## Appendix: Charge pumping current and energy window of a gated p-i-n SOI FinFET diode

### Result and conventions

A gated p-i-n diode on a fin has an $n^+$ contact that exchanges electrons with the gated interface and a $p^+$ contact that exchanges holes with it. Both contacts are held at the same dc potential. The gate carries a periodic trapezoidal voltage of frequency $f$ and amplitude $\Delta V_g=V_{high}-V_{low}>0$. Its linear edges have full rise time $t_r$ and full fall time $t_f$, each counted over the whole amplitude.

Two gate voltages divide the cycle. Above $V_t$ the interface traps capture electrons. Below $V_{fb}$ they capture holes. In the intrinsic fin the symbol $V_{fb}$ labels this lower boundary and does not denote zero band bending. The pulse spans both boundaries, $V_{low}\le V_{fb}<V_t\le V_{high}$. A linear edge then spends the following times between them:

$$t_e=r\,t_f,\qquad t_h=r\,t_r,\qquad r=\frac{|V_t-V_{fb}|}{\Delta V_g}. \tag{1}$$

Electrons are emitted during $t_e$ on the falling edge, and holes during $t_h$ on the rising edge.

The trap density $D_{it}$ counts traps per area and per energy, and $A$ is the gated interface area. The capture cross sections are $\sigma_n$ and $\sigma_p$, and one thermal velocity $v_{th}$ serves both carriers. The intrinsic carrier density is $n_i$, the intrinsic level is $E_i$, and $q>0$ is the elementary charge. Trap energies $E$ are measured relative to the bands at the interface. The current $I_{cp}$ is the magnitude of the dc current between the two contacts.

The energies at which the emission rate times the available time equals one are

$$E_{em,e}=E_i-kT\ln(v_{th}\sigma_n n_i\,r t_f),\qquad E_{em,h}=E_i+kT\ln(v_{th}\sigma_p n_i\,r t_r). \tag{2}$$

They bound the swept energy window

$$\Delta E=E_{em,e}-E_{em,h}=2kT\ln\frac{1}{v_{th}n_i\sqrt{\sigma_n\sigma_p}\;r\sqrt{t_rt_f}}. \tag{3}$$

The charge pumping current is

$$I_{cp}=2qfAD_{it}kT\left[\ln\frac{1}{v_{th}n_i\sqrt{\sigma_n\sigma_p}\;r\sqrt{t_rt_f}}-\delta\right]. \tag{4}$$

The constant $\delta$ belongs to the rule by which emitted carriers are counted:

- **Sharp edges, $\delta=0$.** Each trap emits at its mean emission time. Then $I_{cp}=qfAD_{it}\,\Delta E$.
- **Exponential decay, $\delta=\gamma$.** Each trap emits at random with a constant rate. Here $\gamma=$ 0.5772 is Euler's constant.

Both derivations below give both values of $\delta$.

### Emission rates

In equilibrium the carrier densities at the interface are $n=n_ie^{(E_F-E_i)/kT}$ and $p=n_ie^{(E_i-E_F)/kT}$. With a level degeneracy factor of one, a trap at $E=E_F$ is half filled. Detailed balance then makes its emission rate equal to its capture rate $v_{th}\sigma_n n$ for electrons, and to $v_{th}\sigma_p p$ for holes. Hence

$$e_n(E)=v_{th}\sigma_n n_i\,e^{(E-E_i)/kT},\qquad e_p(E)=v_{th}\sigma_p n_i\,e^{(E_i-E)/kT}. \tag{5}$$

Setting $e_n t_e=1$ and $e_p t_h=1$ gives equation (2).

### Derivation 1: one trap through one cycle, then a sum over energy

Let $S_e$ be the probability that a filled trap keeps its electron during $t_e$. Let $S_h$ be the probability that an empty trap keeps its hole during $t_h$. Constant rates give

$$S_e=e^{-e_nt_e},\qquad S_h=e^{-e_pt_h}. \tag{6}$$

The cycle of one trap has four steps.

1. At the high level the trap is filled.
2. During $t_e$ it emits its electron to the conduction band with probability $1-S_e$. This electron returns to the $n^+$ contact.
3. Below $V_{fb}$ a trap that is still filled captures a hole from the $p^+$ contact. The mean number of holes captured is $S_e$, and the trap ends empty.
4. During $t_h$ the trap emits a hole to the valence band with probability $1-S_h$ and is thereby filled. Otherwise it captures an electron from the $n^+$ contact above $V_t$. The mean number of electrons captured is $S_h$.

The net number of electrons drawn from the $n^+$ contact per cycle is the number captured minus the number returned:

$$N(E)=S_h-(1-S_e)=S_e+S_h-1. \tag{7}$$

The net number of holes drawn from the $p^+$ contact is $S_e-(1-S_h)$, which is the same number. Electrons and holes thus enter in equal numbers and recombine in the traps. With uniform $D_{it}$ the current is

$$I_{cp}=qfAD_{it}\int_{E_v}^{E_c}N(E)\,dE. \tag{8}$$

**Sharp edges.** Replace $S_e$ by a step that is one below $E_{em,e}$ and zero above it. Replace $S_h$ by a step that is one above $E_{em,h}$ and zero below it. For $E_{em,h}<E_{em,e}$ the number $N$ is one between these energies and zero elsewhere in the gap. The integral equals $\Delta E$, which is equation (4) with $\delta=0$.

**Exponential decay.** Introduce the dimensionless quantities

$$x=\frac{E-E_i}{kT},\quad X=\frac{E_i-E_v}{kT},\quad Y=\frac{E_c-E_i}{kT},\quad a_e=v_{th}\sigma_nn_it_e,\quad a_h=v_{th}\sigma_pn_it_h.$$

Then $S_e=\exp(-a_ee^{x})$ and $S_h=\exp(-a_he^{-x})$. The substitution $u=a_ee^x$, with $dx=du/u$, turns the first integral into a difference of exponential integrals $E_1(z)=\int_z^\infty e^{-u}u^{-1}du$:

$$\int_{-X}^{Y}S_e\,dx=E_1(a_ee^{-X})-E_1(a_ee^{Y}). \tag{9}$$

The substitution $u=a_he^{-x}$ gives likewise

$$\int_{-X}^{Y}S_h\,dx=E_1(a_he^{-Y})-E_1(a_he^{X}). \tag{10}$$

Let both emission edges lie inside the gap, many $kT$ from either band edge. The first argument in each of (9) and (10) is then small, and the second is large. For small $z$, $E_1(z)=-\ln z-\gamma+O(z)$. For large $z$, $E_1(z)$ tends to zero. To leading order

$$\int_{-X}^{Y}S_e\,dx=X-\ln a_e-\gamma,\qquad \int_{-X}^{Y}S_h\,dx=Y-\ln a_h-\gamma.$$

The term $-1$ in $N$ contributes $-(X+Y)$, so the band edges cancel:

$$\int_{E_v}^{E_c}N\,dE=-kT\left[\ln(a_ea_h)+2\gamma\right]=\Delta E-2\gamma kT. \tag{11}$$

Inserting this in equation (8) gives equation (4) with $\delta=\gamma$.

### Derivation 2: emission currents in time, then a charge balance

This route follows the total number of carriers that cross the interface and does not use the net number $N(E)$ of a single trap. Start the clock when the falling gate voltage passes $V_t$, with all traps in the gap filled. The number of electrons emitted per area and time is

$$R_e(t)=D_{it}\int_{E_v}^{E_c}e_n\,e^{-e_nt}\,dE.$$

Equation (5) gives $e_n\,dE=kT\,de_n$. With $w=e_n$ as the variable and $\nu_c=e_n(E_c)$,

$$R_e(t)=D_{it}kT\int_{e_n(E_v)}^{\nu_c}e^{-wt}\,dw=\frac{D_{it}kT}{t}\left[e^{-e_n(E_v)t}-e^{-\nu_ct}\right]. \tag{12}$$

For $e_n(E_v)t_e\ll1$ the first exponential is replaced by one. The number of electrons per area returned to the $n^+$ contact on the falling edge is then

$$M_e=\int_0^{t_e}R_e\,dt=D_{it}kT\int_0^{\nu_ct_e}\frac{1-e^{-z}}{z}\,dz. \tag{13}$$

Euler's constant has the representation

$$\gamma=\int_0^1\frac{1-e^{-z}}{z}\,dz-\int_1^\infty\frac{e^{-z}}{z}\,dz.$$

Splitting the integral in (13) at $z=1$ therefore gives

$$M_e=D_{it}kT\left[\ln(\nu_ct_e)+\gamma+E_1(\nu_ct_e)\right]. \tag{14}$$

For $\nu_ct_e\gg1$ the last term drops out. On the rising edge the same steps apply to holes, with $\nu_v=e_p(E_v)$, $e_p(E_c)t_h\ll1$ and $\nu_vt_h\gg1$. The two emitted numbers are

$$M_e=D_{it}kT[\ln(\nu_ct_e)+\gamma],\qquad M_h=D_{it}kT[\ln(\nu_vt_h)+\gamma]. \tag{15}$$

Now balance the charge. Between the low level and the high level all $D_{it}E_g$ traps per area pass from empty to filled, where $E_g=E_c-E_v$. Hole emission to the valence band fills $M_h$ of them. The $n^+$ contact supplies the remaining $D_{it}E_g-M_h$ electrons and takes back $M_e$ on the falling edge. The net supply per area and cycle is

$$M_{cp}=D_{it}E_g-M_h-M_e. \tag{16}$$

The rates at the band edges obey

$$\nu_c\nu_v=v_{th}^2\sigma_n\sigma_pn_i^2\,e^{E_g/kT}. \tag{17}$$

The logarithm of this product contains $E_g/kT$, which cancels the first term of (16):

$$M_{cp}=-D_{it}kT\left[\ln(v_{th}^2\sigma_n\sigma_pn_i^2\,t_et_h)+2\gamma\right]. \tag{18}$$

With $t_et_h=r^2t_rt_f$, the current $I_{cp}=qfAM_{cp}$ is equation (4) with $\delta=\gamma$.

**Sharp edges.** Let each trap emit at its mean time $1/e_n$. At time $t$ the emitting energy is $E_i-kT\ln(v_{th}\sigma_nn_it)$, and it moves down at the speed $kT/t$. Emission starts at $E_c$ at the time $1/\nu_c$. Hence

$$M_e=D_{it}\int_{1/\nu_c}^{t_e}\frac{kT}{t}\,dt=D_{it}kT\ln(\nu_ct_e),$$

and $M_h=D_{it}kT\ln(\nu_vt_h)$ in the same way. Equations (16) and (17) now give equation (4) with $\delta=0$.

### Numbers for a model fin diode

The device has 100 parallel fins of height 40 nm and width 20 nm under a gate of length 1000 nm. The gate covers the top and both side walls, so $A$ is 1.00 × 10⁻⁷ cm². The temperature is 300 K. The pulse has $f=$ 1 MHz, $\Delta V_g=$ 2 V, $t_r=$ 50 ns and $t_f=$ 100 ns.

The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| $V_t$ | 0.5 V |
| $V_{fb}$ | −0.5 V |
| $v_{th}$ | 10⁷ cm/s |
| $n_i$ | 10¹⁰ cm⁻³ |
| $\sigma_n$ | 10⁻¹⁵ cm² |
| $\sigma_p$ | 10⁻¹⁶ cm² |
| $D_{it}$ | 10¹¹ cm⁻² eV⁻¹ |
| $E_g$, with $E_i$ at midgap | 1.1 eV |

Equation (1) gives $r=$ 0.500. The electron edge lies 0.316 eV above $E_i$, and the hole edge lies 0.393 eV below it. The window $\Delta E$ is 0.709 eV wide. The current is 1.14 nA with sharp edges and 1.09 nA with exponential decay. The term $\gamma$ lowers the model current by 4.2 percent.

Differentiating equation (4) at fixed $f$, $r$ and $t_r$ removes $\delta$:

$$\frac{\partial I_{cp}}{\partial\ln t_f}=-qfAD_{it}kT. \tag{19}$$

The slope against $\ln t_f$ therefore yields $D_{it}$ without the cross sections and without a choice of counting rule. Doubling both edge times at fixed $f$ lowers the model current by 57.4 pA under either rule.

The fall time $t_f$ is varied on a logarithmic axis in the plot of $I_{cp}$ from equation (4), with $f=$ 1 MHz, $t_r=$ 50 ns, $r=$ 0.500 and the other model parameters held fixed, except that the third line has $\sigma_n$ raised tenfold. All three lines fall with the same slope, as equation (19) requires. The counting rule and the cross section only shift the line up or down.

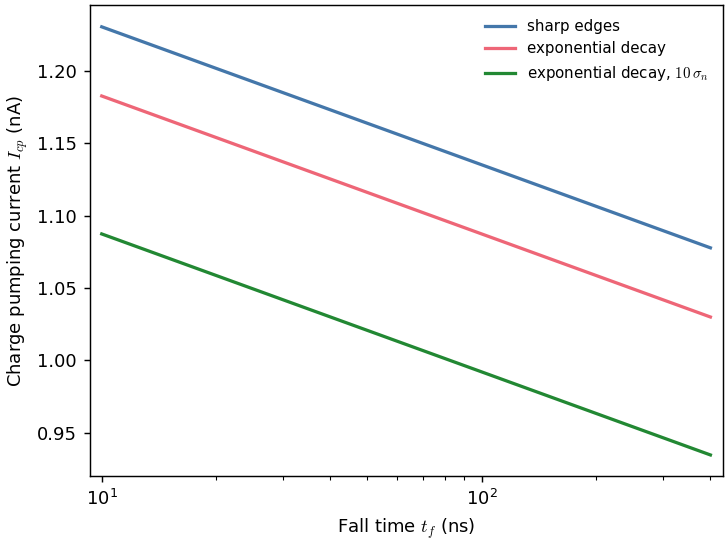

### What each route assumes

**Both routes** rest on these premises:

- The cycle is periodic, and the edges are linear in time.
- Capture is complete above $V_t$ and below $V_{fb}$, and it is absent between these voltages.
- The cross sections do not depend on energy, and the emission rates do not depend on the gate voltage.
- Each edge has one emission process: electrons on the falling edge and holes on the rising edge. At $E_{em,e}$ the neglected hole emission has the exponent $e_pt_e=a_ea_ht_f/t_r$, which is 2.5 × 10⁻¹² in the model.
- The recombination current of the traps under the gate is the whole dc current. Leakage, bulk recombination and traps at the buried oxide are left out.

**Derivation 1** assumes in addition that each trap runs through its cycle independently of the others. It needs uniform $D_{it}$ where $N(E)$ differs from zero. For a density that varies with energy, equation (8) holds with $D_{it}(E)$ inside the integral. The sharp-edge form needs $E_{em,h}<E_{em,e}$, that is $a_ea_h<1$. The closed form with $\gamma$ needs both emission edges to lie many $kT$ inside the gap. In the model the electron edge lies 9.07 $kT$ below $E_c$, and the hole edge lies 6.07 $kT$ above $E_v$.

**Derivation 2** assumes uniform $D_{it}$ across the whole gap, because the factor $1/t$ in equation (12) and the total $D_{it}E_g$ in equation (16) both use it. It also assumes that every trap in the gap is filled at the high level and empty at the low level. Its balance uses conservation of charge and the product of the band-edge rates, so the position of $E_i$ in the gap does not enter the sum. Its limits $\nu_ct_e\gg1$ and $\nu_vt_h\gg1$ state in time what Derivation 1 states in energy: $E_{em,e}$ lies many $kT$ below $E_c$, and $E_{em,h}$ lies many $kT$ above $E_v$.